# High-temperature 1/T law of lattice thermal conductivity

**Statement.** Let heat be carried by phonons that scatter from one another. At fixed volume and high temperature $T$, three-phonon scattering gives

$$\kappa=\frac{a}{T}.$$

If four-phonon scattering is added and its strength relative to three-phonon scattering is the same for all modes, then

$$\kappa=\frac{a}{T+bT^2}.$$

The constants $a$ and $b$ do not depend on $T$.

**Premises and conventions.**

- Mode $\lambda$ has angular frequency $\omega$, group velocity component $v_z$ along the temperature gradient, heat capacity $c$ and relaxation time $\tau$. Scattering partners carry the indices 1, 2, 3.
- Frequencies, velocities and anharmonic couplings are independent of $T$. This is the meaning of "fixed volume" here.
- Rates follow from the golden rule, with the cubic and the quartic coupling each taken to lowest order. They are evaluated in the relaxation-time approximation: one mode deviates from equilibrium while its partners keep the Bose occupation $n=1/(e^x-1)$, with $x=\hbar\omega/k_BT$.
- The conductivity of a crystal of volume $V$ is $\kappa=V^{-1}\sum_\lambda c\,v_z^2\,\tau$. The sum runs over finitely many modes with $\omega>0$, each with a nonzero three-phonon rate.
- The highest frequency is $\omega_m$. It defines $\theta_m=\hbar\omega_m/k_B$, $x_m=\theta_m/T$ and $\varepsilon=x_m^2/12$. The bounds below require $\varepsilon<1$.

## Problem 1. One function for occupation and heat capacity

Write $n+\tfrac12=\dfrac1x+h(x)$. Show that for $0<x<2\pi$

$$0<h'(x)<\frac1{12},\qquad \frac{c}{k_B}=1-x^2h'(x),\qquad 1-\frac{x^2}{12}<\frac{c}{k_B}<1 .$$

**Solution.** Combining the fractions gives $n+\frac12=\frac12\coth\frac x2$. The partial-fraction series of the hyperbolic cotangent then yields

$$h(x)=\sum_{j=1}^{\infty}\frac{2x}{x^2+4\pi^2j^2},\qquad h'(x)=\sum_{j=1}^{\infty}\frac{2(4\pi^2j^2-x^2)}{(4\pi^2j^2+x^2)^2}.$$

Every term of $h'$ is positive for $x<2\pi$ and smaller than $2/(4\pi^2j^2)$. Since $\sum_j j^{-2}=\pi^2/6$, these upper limits add up to $1/12$.

The heat capacity is $c=\hbar\omega\,dn/dT$. With $dx/dT=-x/T$ it becomes

$$c=-k_Bx^2\frac{dn}{dx}=-k_Bx^2\left(-\frac1{x^2}+h'\right)=k_B\,(1-x^2h').$$

The bounds on $h'$ give those on $c$. Hence $c\to k_B$ as $T\to\infty$.

## Problem 2. Three-phonon occupation factors

A mode can decay, $\omega=\omega_1+\omega_2$, or absorb a partner, $\omega+\omega_1=\omega_2$. Show that the occupation factors in its relaxation rate are $F_d=n_1+n_2+1$ and $F_a=n_1-n_2$, and that both have the same limiting form:

$$F_d,\;F_a\;\to\;\frac{x}{x_1x_2}=\frac{k_BT}{\hbar}\,\frac{\omega}{\omega_1\omega_2}.$$

Show also that, relative to this form, $F_d$ lies between $1$ and $1+\varepsilon/4$, and $F_a$ between $1-\varepsilon$ and $1$.

**Solution.** For decay, the net loss of phonons from the mode is proportional to $n(1+n_1)(1+n_2)-(1+n)n_1n_2$. Its derivative with respect to $n$ is the response to a deviation of that mode alone:

$$(1+n_1)(1+n_2)-n_1n_2=n_1+n_2+1 .$$

For absorption, the net loss is proportional to $n\,n_1(1+n_2)-(1+n)(1+n_1)n_2$, with derivative $n_1-n_2$.

Insert $n_i=1/x_i-\frac12+h(x_i)$. In $F_d$ the two halves cancel the 1; in $F_a$ they cancel each other. Energy conservation reads $x=x_1+x_2$ for decay and $x=x_2-x_1$ for absorption, so

$$F_d=\frac{x}{x_1x_2}+h(x_1)+h(x_2),\qquad F_a=\frac{x}{x_1x_2}-\big[h(x_2)-h(x_1)\big].$$

Because $h(0)=0$ and $0<h'<1/12$, both $h(x_1)+h(x_2)$ and $h(x_2)-h(x_1)$ lie between $0$ and $x/12$. Division by $x/(x_1x_2)$ turns this into a relative deviation of at most $x_1x_2/12$, upward for decay and downward for absorption.

In a decay $x_1x_2\le x^2/4\le x_m^2/4$. In an absorption $x_1x_2\le x_m^2$. These give the stated bounds.

## Problem 3. The 1/T law with its bounds

Show that three-phonon scattering gives $\kappa T\to a$ as $T\to\infty$, and that at finite $T$

$$\frac{1-\varepsilon}{1+\varepsilon/4}<\frac{\kappa T}{a}<\frac1{1-\varepsilon},\qquad \varepsilon=\frac{\theta_m^2}{12\,T^2}.$$

**Solution.** The rate of a mode is a sum over its channels,

$$\frac1\tau=\sum_{\text{decay}}D\,F_d+\sum_{\text{absorption}}C\,F_a ,$$

where the coefficients $D,C\ge0$ contain couplings, frequencies and counting factors, all independent of $T$. By Problem 2 the limiting rate is $AT$, with

$$A=\frac{k_B}{\hbar}\left[\sum_{\text{decay}}D\,\frac{\omega}{\omega_1\omega_2}+\sum_{\text{absorption}}C\,\frac{\omega}{\omega_1\omega_2}\right].$$

With $c\to k_B$ the conductivity tends to

$$\kappa=\frac aT,\qquad a=\frac{k_B}{V}\sum_\lambda\frac{v_z^2}{A}.$$

At finite $T$, the ratio $c/k_B$ lies between $1-\varepsilon$ and $1$, and $1/(\tau AT)$ lies between $1-\varepsilon$ and $1+\varepsilon/4$. The smallest heat capacity with the largest rate gives the lower bound; the largest heat capacity with the smallest rate gives the upper one. The bounds hold for each mode and therefore for the sum.

For $T\ge\theta_m$ they apply with $\varepsilon\le1/12$.

## Problem 4. Four-phonon rates grow as $T^2$

The quartic coupling opens three kinds of channel, with the following occupation factors:

| Energy conservation | Factor |
|---|---|
| $\omega=\omega_1+\omega_2+\omega_3$ | $G_1=(1+n_1)(1+n_2)(1+n_3)-n_1n_2n_3$ |
| $\omega+\omega_1=\omega_2+\omega_3$ | $G_2=n_1(1+n_2)(1+n_3)-(1+n_1)n_2n_3$ |
| $\omega+\omega_1+\omega_2=\omega_3$ | $G_3=n_1n_2(1+n_3)-(1+n_1)(1+n_2)n_3$ |

Show that all three tend to

$$\frac{x}{x_1x_2x_3}=\left(\frac{k_BT}{\hbar}\right)^2\frac{\omega}{\omega_1\omega_2\omega_3}.$$

**Solution.** The factors arise as in Problem 2, by differentiating the net loss with respect to $n$. Put $g_i=n_i+\frac12$ and multiply out:

$$\begin{aligned}
G_1&=g_1g_2+g_1g_3+g_2g_3+\tfrac14,\\
G_2&=g_1g_2+g_1g_3-g_2g_3-\tfrac14,\\
G_3&=g_1g_2-g_1g_3-g_2g_3+\tfrac14 .
\end{aligned}$$

By Problem 1, $g_i=1/x_i+h(x_i)$ with $0<h(x_i)<x_i/12$. Each product is therefore $g_ig_k=1/(x_ix_k)$ plus a term that stays bounded as $T\to\infty$. Over the common denominator $x_1x_2x_3$ the leading numerators are $x_1+x_2+x_3$, $x_3+x_2-x_1$ and $x_3-x_2-x_1$. Energy conservation makes each of them equal to $x$.

The four-phonon rate of a mode is thus $BT^2$ to leading order, with $B\ge0$ independent of $T$. The first correction is smaller by a factor of order $T^{-2}$.

## Problem 5. Both processes together

Let $1/\tau=AT+BT^2$ and $b_\lambda=B/A$ for each mode. Show that $\kappa=a/(T+bT^2)$ if all $b_\lambda$ equal $b$. Show that for unequal $b_\lambda$ the same formula, taken with a suitable mean $\bar b$, is a lower bound. Find the local exponent $p=-d\ln\kappa/d\ln T$ for equal $b_\lambda$.

**Solution.** Let $a_\lambda=k_Bv_z^2/(VA)$, so that $\sum_\lambda a_\lambda=a$. With $c=k_B$,

$$\kappa=\frac1T\sum_\lambda\frac{a_\lambda}{1+b_\lambda T}.$$

For a common $b$ the denominator leaves the sum, and $\kappa=a/(T+bT^2)$ follows.

For unequal values define $\bar b=\sum_\lambda a_\lambda b_\lambda/a$. The function $1/(1+y)$ is convex for $y\ge0$, so Jensen's inequality gives

$$\kappa\ge\frac{a}{T+\bar b\,T^2}.$$

For a common $b$, differentiation of $\ln\kappa=\ln a-\ln T-\ln(1+bT)$ gives

$$p=1+\frac{bT}{1+bT}=\frac{1+2bT}{1+bT}.$$

The exponent rises from 1 for $bT\ll1$ towards 2 for $bT\gg1$. Equivalently, $1/(\kappa T)=(1+bT)/a$ is a straight line in $T$ with intercept $1/a$ and slope $b/a$.

## Problem 6. Germanium from 400 to 900 K

Take the compiled transverse optical frequency of germanium, 300.9 cm$^{-1}$ at 300 K (Ioffe Institute), and assume that it is the highest phonon frequency of the model crystal. Assume further $\kappa=$ 40 W/(m K) at 400 K and, for the four-phonon case, a common $b=$ 2 × 10⁻⁴ K$^{-1}$.

Find (a) the bounds on $\kappa T/a$ for three-phonon scattering, (b) the conductivity under both laws, and (c) what the ratio $\kappa($900 K$)/\kappa($400 K$)$ reveals about the scattering.

**Solution.** (a) A wavenumber $\tilde\nu$ corresponds to $\theta_m=hc\tilde\nu/k_B$, where $c$ is here the speed of light. This gives $\theta_m=$ 433 K. The compiled Debye temperature is 373 K (Råsander 2015), which is lower. At 400 K the crystal is therefore above its Debye temperature while $x_m=$ 1.08 still exceeds 1. The bounds of Problem 3 become:

| $T$ (K) | $\varepsilon$ | Lower bound of $\kappa T/a$ | Upper bound of $\kappa T/a$ |
|---|---|---|---|
| 400 | 0.0976 | 0.881 | 1.11 |
| 600 | 0.0434 | 0.946 | 1.05 |
| 900 | 0.0193 | 0.976 | 1.02 |

(b) Both limiting laws are fixed to the assumed conductivity at $T_1=$ 400 K. The three-phonon law then has $a=\kappa(T_1)\,T_1=$ 1.60 × 10⁴ W/m. The combined law has $a=\kappa(T_1)\,(T_1+bT_1^2)=$ 1.73 × 10⁴ W/m.

| $T$ (K) | $a/T$ (W/(m K)) | $a/(T+bT^2)$ (W/(m K)) | Exponent $p$ of the combined law |
|---|---|---|---|
| 400 | 40.0 | 40.0 | 1.07 |
| 600 | 26.7 | 25.7 | 1.11 |
| 900 | 17.8 | 16.3 | 1.15 |

These conductivities belong to the model, since they rest on the assumed anchor and the assumed $b$.

(c) The limiting three-phonon law gives the ratio $T_1/T_3=$ 0.444, with $T_3=$ 900 K. It needs neither the anchor nor $b$. With Bose statistics retained, the three-phonon ratio has a lower bound, which follows from the function

$$\sigma(x)=\frac{c}{k_B}=-x^2\frac{dn}{dx}=\left[\frac{x/2}{\sinh(x/2)}\right]^2,\qquad \frac{x\,\sigma'(x)}{\sigma(x)}=2-x\coth\frac x2=-2x\,h(x).$$

By Problem 1, $x\,h(x)$ is positive and increasing for $0<x<2\pi$. Hence $\sigma$ falls with $x$, and each heat capacity is larger at $T_3$ than at $T_1$. Moreover, the ratio $\sigma(\hbar\omega/k_BT_1)/\sigma(\hbar\omega/k_BT_3)$ falls with $\omega$, so its smallest value is $q=\sigma(\theta_m/T_1)/\sigma(\theta_m/T_3)=$ 0.925, reached at $\omega_m$.

For absorption, integrating $-dn/dx=\sigma/x^2$ between the partners gives

$$\frac{F_a}{T}=\frac{k_B}{\hbar}\int_{\omega_1}^{\omega_2}\sigma\!\left(\frac{\hbar\omega'}{k_BT}\right)\frac{d\omega'}{\omega'^2},$$

so $F_a/T$ at $T_1$ is at least $q$ times its value at $T_3$. For decay, $F_d/T$ is a constant plus $[h(x_1)+h(x_2)]/T$, which is larger at $T_1$ than at $T_3$. The relaxation rate of each mode at $T_1$ is therefore at least $q\,T_1/T_3$ times that at $T_3$. Together with the larger heat capacity at $T_3$ this gives, for each mode and hence for the sum,

$$\frac{\kappa(T_3)}{\kappa(T_1)}\ge q\,\frac{T_1}{T_3},$$

where the right-hand side is 0.411.

The combined law gives 0.407, which is below this bound. Within the model, a ratio of that size therefore excludes three-phonon scattering alone and reveals the four-phonon contribution.

The plot below shows $\kappa(T)\,T/[\kappa(T_1)\,T_1]$ for the two limiting laws, together with the lower bound for three-phonon scattering with Bose statistics, at fixed $T_1=$ 400 K, $\theta_m=$ 433 K and $b=$ 2 × 10⁻⁴ K$^{-1}$. The combined law lies below the limiting three-phonon law everywhere above $T_1$, but it drops below the bound only at about 810 K. Only beyond this temperature does the ratio to $\kappa(T_1)$ exclude three-phonon scattering alone.

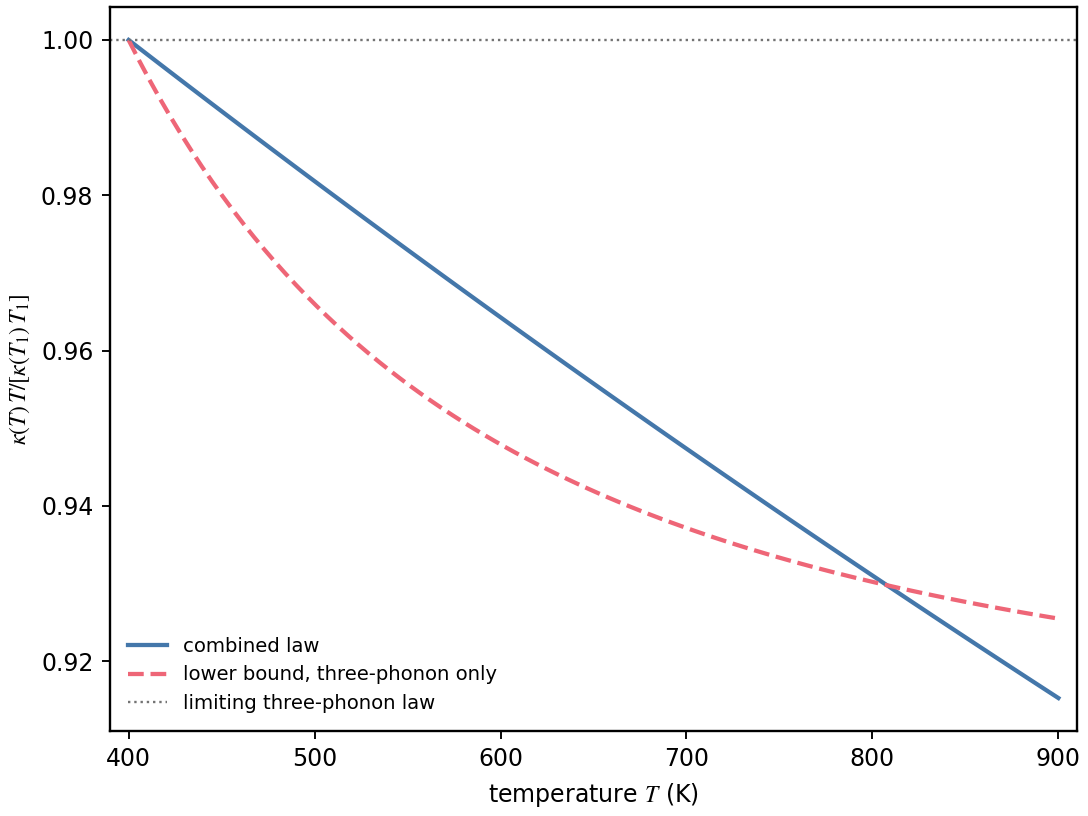

